\section*{How does dissociative excitation of H$_2$ bias the atomic hydrogen density from actinometry?}

\textbf{Question.} I use a hydrogen discharge to clean silicon wafers and add a little argon as an actinometer. To get the density of H atoms I divide the Balmer-alpha signal by the signal of an argon line, then multiply by the argon density and a calibration factor. The formula assumes that Balmer-alpha comes from electrons exciting H atoms. But an electron can also break an H$_2$ molecule and leave a fragment in an excited state that emits the same line. What density does my formula return in that case? How large is the fractional error, and what happens when hardly any of the gas is dissociated? Can I subtract the molecular part afterwards?

\bigskip
\textbf{Answer.} The formula returns the true atomic density plus a fixed fraction of the molecular density. That fraction is $r=k_m/k_d$, the ratio of the coefficients for producing Balmer-alpha photons from H$_2$ and from H. At zero dissociation the molecular term survives and looks like a population of atoms. You can subtract it if you know $r$, but the uncertainty of $r$ then passes into the result. Here is the derivation.

\subsection*{Premises and conventions}

Let $n_e$, $n_H$, $n_M$ and $n_A$ be the number densities of electrons, H atoms, H$_2$ molecules and argon atoms. I assume the following.

\begin{enumerate}
\item The densities and the electron velocity distribution are steady, and uniform over the observed volume.
\item Excited H atoms are created by electron impact on ground-state H and on ground-state H$_2$, and by no other process. The argon line is excited by electron impact on ground-state argon.
\item The later history of an excited H atom depends on its internal state and not on how it was created. It emits within the observed volume.
\item The detector is linear, collects the whole spectral profile of each line, and has its background subtracted. The gas does not absorb the two lines.
\item The argon density and the calibration factor defined below are known for the electron distribution at hand.
\end{enumerate}

Collecting the whole profile matters because fragments of a broken molecule can be faster than the other atoms, which gives their light a different Doppler profile. By premise 4 both contributions are detected with the same efficiency.

\subsection*{From collisions to photons}

Label the excited states of the H atom by $j$, with the sublevels of $n=3$ and the higher levels included. Let $k_{d,j}$ be the rate coefficient for direct excitation of H into state $j$. Let $k_{m,j}$ be the coefficient for creating atoms in state $j$ from H$_2$, counted per atom created. The creation rate per unit volume is
\begin{equation}
P_j=n_e\left(k_{d,j}\,n_H+k_{m,j}\,n_M\right).
\label{creation}
\end{equation}

An atom created in state $j$ emits Balmer-alpha photons at a mean rate $w_j(\tau)$ after a delay $\tau$. This function includes cascades through lower levels. Its integral
\begin{equation}
b_j=\int_0^\infty w_j(\tau)\,d\tau
\label{yield}
\end{equation}
is the mean number of Balmer-alpha photons per atom created in state $j$. For a state that emits the line at rate $A$ and is lost at total rate $\nu$, without cascades, $w=A e^{-\nu\tau}$ and $b=A/\nu$. I take the $b_j$ as constants that do not depend on $n_H$ or $n_M$.

The light at a given moment comes from atoms created at all earlier times. Since $P_j$ is steady, it leaves the integral over the delay, and the photon rate per unit volume is
\begin{equation}
\sum_j\int_0^\infty P_j\,w_j(\tau)\,d\tau=\sum_j b_jP_j .
\label{photons}
\end{equation}

Now define the two emission coefficients
\begin{equation}
k_d=\sum_j b_j k_{d,j},\qquad k_m=\sum_j b_j k_{m,j}.
\label{coefficients}
\end{equation}
Inserting \eqref{creation} into \eqref{photons} gives the hydrogen signal
\begin{equation}
I_H=G_H n_e\left(k_d n_H+k_m n_M\right),
\label{hydrogen}
\end{equation}
where $G_H$ contains the observed volume, the solid angle and the detector efficiency. With the argon emission coefficient $k_A$ and the corresponding factor $G_A$, the argon signal is
\begin{equation}
I_A=G_A n_e k_A n_A .
\label{argon}
\end{equation}

The definitions \eqref{coefficients} weight each state by its photon yield. If the two processes populate the states in different proportions and the yields differ, $k_m/k_d$ need not equal the ratio of the total excitation coefficients. The ratio needed below is the one for emission.

\subsection*{The density that the formula returns}

Simple actinometry sets $k_m=0$ in \eqref{hydrogen}. Dividing by \eqref{argon} and solving for the atomic density then defines the apparent density
\begin{equation}
n_{\mathrm{app}}=C\,n_A\,\frac{I_H}{I_A},\qquad C=\frac{G_A k_A}{G_H k_d}.
\label{formula}
\end{equation}
The actual signals contain both terms of \eqref{hydrogen}. Their ratio is
\begin{equation}
\frac{I_H}{I_A}=\frac{G_H}{G_A}\,\frac{k_d n_H+k_m n_M}{k_A n_A}.
\end{equation}
The electron density has cancelled. Multiplication by $C n_A$ cancels $G_H$, $G_A$, $k_A$ and $n_A$ as well, and leaves
\begin{equation}
n_{\mathrm{app}}=n_H+r\,n_M,\qquad r=\frac{k_m}{k_d}.
\label{bias}
\end{equation}
So the actinometer removes the electron density from the result, but not the molecular contribution. Both terms in \eqref{hydrogen} carry the same factor $n_e$, so dividing by the argon signal cannot separate them.

For $n_H>0$ the fractional error is
\begin{equation}
\varepsilon=\frac{n_{\mathrm{app}}-n_H}{n_H}=\frac{k_m n_M}{k_d n_H}.
\label{error}
\end{equation}
This is also the number of molecular photons per atomic photon. The share of the line that comes from molecules is therefore $\varepsilon/(1+\varepsilon)$.

\subsection*{Why there is a false floor}

Let $n_0=n_H+n_M$ be the density of neutral hydrogen particles, and let $x=n_H/n_0$ be the atomic fraction of these particles. Then $n_M=(1-x)n_0$. Dividing \eqref{bias} by $n_0$ gives the apparent fraction
\begin{equation}
x_{\mathrm{app}}=\frac{n_{\mathrm{app}}}{n_0}=r+(1-r)x .
\label{floor}
\end{equation}
For $0<r<1$ this is a rising straight line from $r$ at $x=0$ to 1 at $x=1$. The apparent fraction cannot fall below $r$, even when there are no atoms at all. In terms of density the floor is $r n_0$.

The same substitution in \eqref{error} gives
\begin{equation}
\varepsilon=\frac{r(1-x)}{x}.
\label{errorx}
\end{equation}
As $x\to0$ the absolute error of the fraction tends to $r$, while the fractional error grows without bound. If you tolerate a fractional error $\varepsilon_0>0$, then $r(1-x)\le\varepsilon_0x$, which rearranges to
\begin{equation}
x\ge\frac{r}{r+\varepsilon_0}.
\label{tolerance}
\end{equation}

If you prefer the fraction of hydrogen nuclei that sit in free atoms, the conversion is $q=n_H/(n_H+2n_M)=x/(2-x)$. Using $x_{\mathrm{app}}$ in place of $x$ puts the floor of that quantity at $r/(2-r)$.

The floor also flattens trends. At constant $r$, the relative change of the apparent fraction per relative change of the true one is
\begin{equation}
S=\frac{d\ln x_{\mathrm{app}}}{d\ln x}
=\frac{(1-r)x}{r+(1-r)x}.
\label{trend}
\end{equation}
This tends to zero as $x\to0$. Near the floor, a doubling of the atomic fraction can thus pass almost unnoticed.

\subsection*{How the floor depends on electron temperature}

To turn $r$ into a number I use a simple collision model. Electrons have a Maxwellian distribution with temperature $T_e$ in energy units, and the heavy particles are at rest. Each process $i=d,m$ has the emission cross section
\begin{equation}
\sigma_i(E)=\sigma_{i0}\left(1-\frac{E_i}{E}\right)\quad(E>E_i),
\label{crosssection}
\end{equation}
and zero below its threshold $E_i$. The constant $\sigma_{i0}$ is the value approached at high energy. The photon yields are included in it.

With electron speed $v$ and mass $m_e$, the rate coefficient is
\begin{equation}
k_i=4\pi\left(\frac{m_e}{2\pi T_e}\right)^{3/2}
\int_0^\infty\sigma_i\,v^3e^{-m_ev^2/(2T_e)}\,dv .
\end{equation}
Substitute $E=m_ev^2/2$, so that $v^3dv=2E\,dE/m_e^2$. This gives
\begin{equation}
k_i=\sqrt{\frac{8}{\pi m_e}}\,T_e^{-3/2}\sigma_{i0}
\int_{E_i}^{\infty}(E-E_i)e^{-E/T_e}\,dE .
\end{equation}
Shifting the variable to $y=E-E_i$ turns the integral into $e^{-E_i/T_e}\int_0^\infty y\,e^{-y/T_e}dy=T_e^2e^{-E_i/T_e}$. Hence
\begin{equation}
k_i=\sigma_{i0}\sqrt{\frac{8T_e}{\pi m_e}}\;e^{-E_i/T_e}.
\label{rate}
\end{equation}

The square root is common to both processes. With $s=\sigma_{m0}/\sigma_{d0}$ and $\Delta=E_m-E_d$,
\begin{equation}
r=s\,e^{-\Delta/T_e}.
\label{ratio}
\end{equation}
Energy conservation fixes the meaning of $\Delta$. Take $E_d$ as the energy of $n=3$ above the atomic ground state. Breaking H$_2$ into one ground-state atom and one atom in $n=3$ costs the bond energy $D$ and that same excitation energy. If the fragments also carry away kinetic energy $W$ at threshold, then $E_m=E_d+D+W$, and so $\Delta=D+W$.

Differentiating \eqref{ratio} gives $dr/dT_e=r\Delta/T_e^2$. At fixed true $x$, \eqref{floor} then yields
\begin{equation}
\frac{d x_{\mathrm{app}}}{dT_e}=(1-x)\,\frac{r\Delta}{T_e^2}.
\label{drift}
\end{equation}
For $x<1$ this is positive. Hotter electrons therefore look like more dissociation, even if $C$ is correctly evaluated at every temperature. In this model the reason is that the molecular process has the higher threshold.

\subsection*{Subtracting the molecular part}

For $r<1$, equation \eqref{floor} can be inverted:
\begin{equation}
x=\frac{x_{\mathrm{app}}-r}{1-r}.
\label{correction}
\end{equation}
If $r=1$, the signal ratio is independent of $x$ at fixed $n_0$ and $n_A$, and no correction can recover the atomic fraction.

To see how an error in $r$ propagates, keep the reading fixed and differentiate \eqref{correction}:
\begin{equation}
\frac{\partial x}{\partial r}=\frac{x_{\mathrm{app}}-1}{(1-r)^2}
=-\frac{1-x}{1-r}.
\end{equation}
The last step uses $1-x_{\mathrm{app}}=(1-r)(1-x)$, which follows from \eqref{floor}. Dividing by $x$ and using \eqref{errorx} gives, to first order,
\begin{equation}
\frac{\delta x}{x}=-\frac{\varepsilon}{1-r}\,\frac{\delta r}{r}.
\label{propagation}
\end{equation}
The larger the bias you remove, the more strongly the uncertainty of $r$ enters the corrected value.

\subsection*{Numerical illustration: a hydrogen cleaning discharge}

Consider a model discharge at a pressure of 10 Pa and a gas temperature of 500 K. Argon makes up 2 percent of the neutral particles in the discharge, and the rest is H and H$_2$. The ideal gas law gives a total neutral density of 1.45 × 10²¹ m$^{-3}$, of which $n_0=$ 1.42 × 10²¹ m$^{-3}$ is hydrogen and $n_A=$ 2.90 × 10¹⁹ m$^{-3}$ is argon.

The made-up reading is $I_H/I_A=$ 7.5, and the assumed calibration factor is $C=$ 0.5. Equation \eqref{formula} returns
$n_{\mathrm{app}}=$ 1.09 × 10²⁰ m$^{-3}$, or an apparent atomic fraction of 0.0765.

For the molecular part, I assume an electron temperature of 3 eV, a bond energy $D=$ 4.5 eV, a fragment kinetic energy $W=$ 0.5 eV and a cross-section ratio $s=$ 0.3. Then $\Delta=$ 5 eV, and \eqref{ratio} gives $r=$ 0.0567. This is the false floor: the formula would report that atomic fraction in a gas with no atoms.

The correction \eqref{correction} gives a true fraction $x=$ 0.0211 and a true density $n_H=$ 2.99 × 10¹⁹ m$^{-3}$. The fractional error of the simple formula is $\varepsilon=$ 2.63, so the spurious density is larger than the real one. Molecules supply 72.5 percent of the Balmer-alpha light. The trend factor \eqref{trend} is $S=$ 0.260. To keep the fractional error within 10 percent at this $r$, \eqref{tolerance} requires an atomic fraction of at least 0.362.

Now suppose that $r$ is uncertain by an assumed 20 percent either way. Putting the two limits into \eqref{correction} gives true fractions from 0.00916 to 0.0327. The upper value is more than three times the lower one, although the signal ratio itself was taken as exact.

Finally, keep the true fraction at $x=$ 0.0211 and raise the electron temperature to an assumed 4 eV, with $C$ evaluated at the new temperature. The model's floor rises to 0.0860, and the apparent fraction goes from 0.0765 to 0.105. The formula reports extra dissociation where none has occurred.

The true atomic fraction $x$ is varied in the figure, which shows the apparent fraction $x_{\mathrm{app}}$ for electron temperatures of 3 eV and 4 eV, with $s=$ 0.3 and $\Delta=$ 5 eV held fixed, and for a line free of molecular light. Toward small $x$ the two curves with molecular light level off at their floors $r$, the higher one belonging to the hotter electrons, while the curve for $r=0$ keeps falling. Toward $x=1$ all three meet, because no molecules are left to add light.

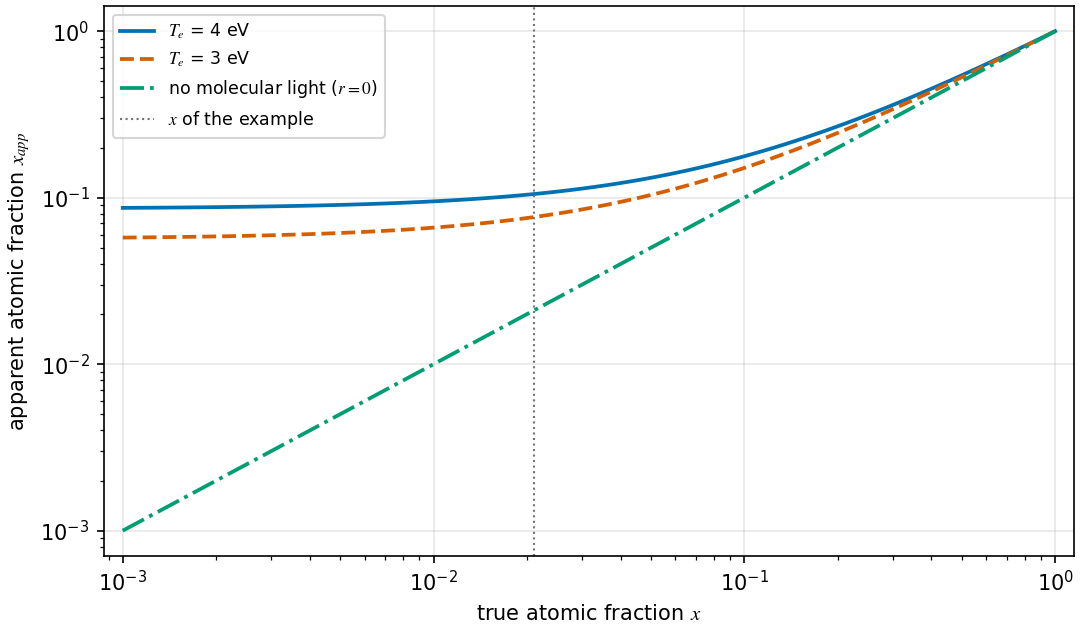

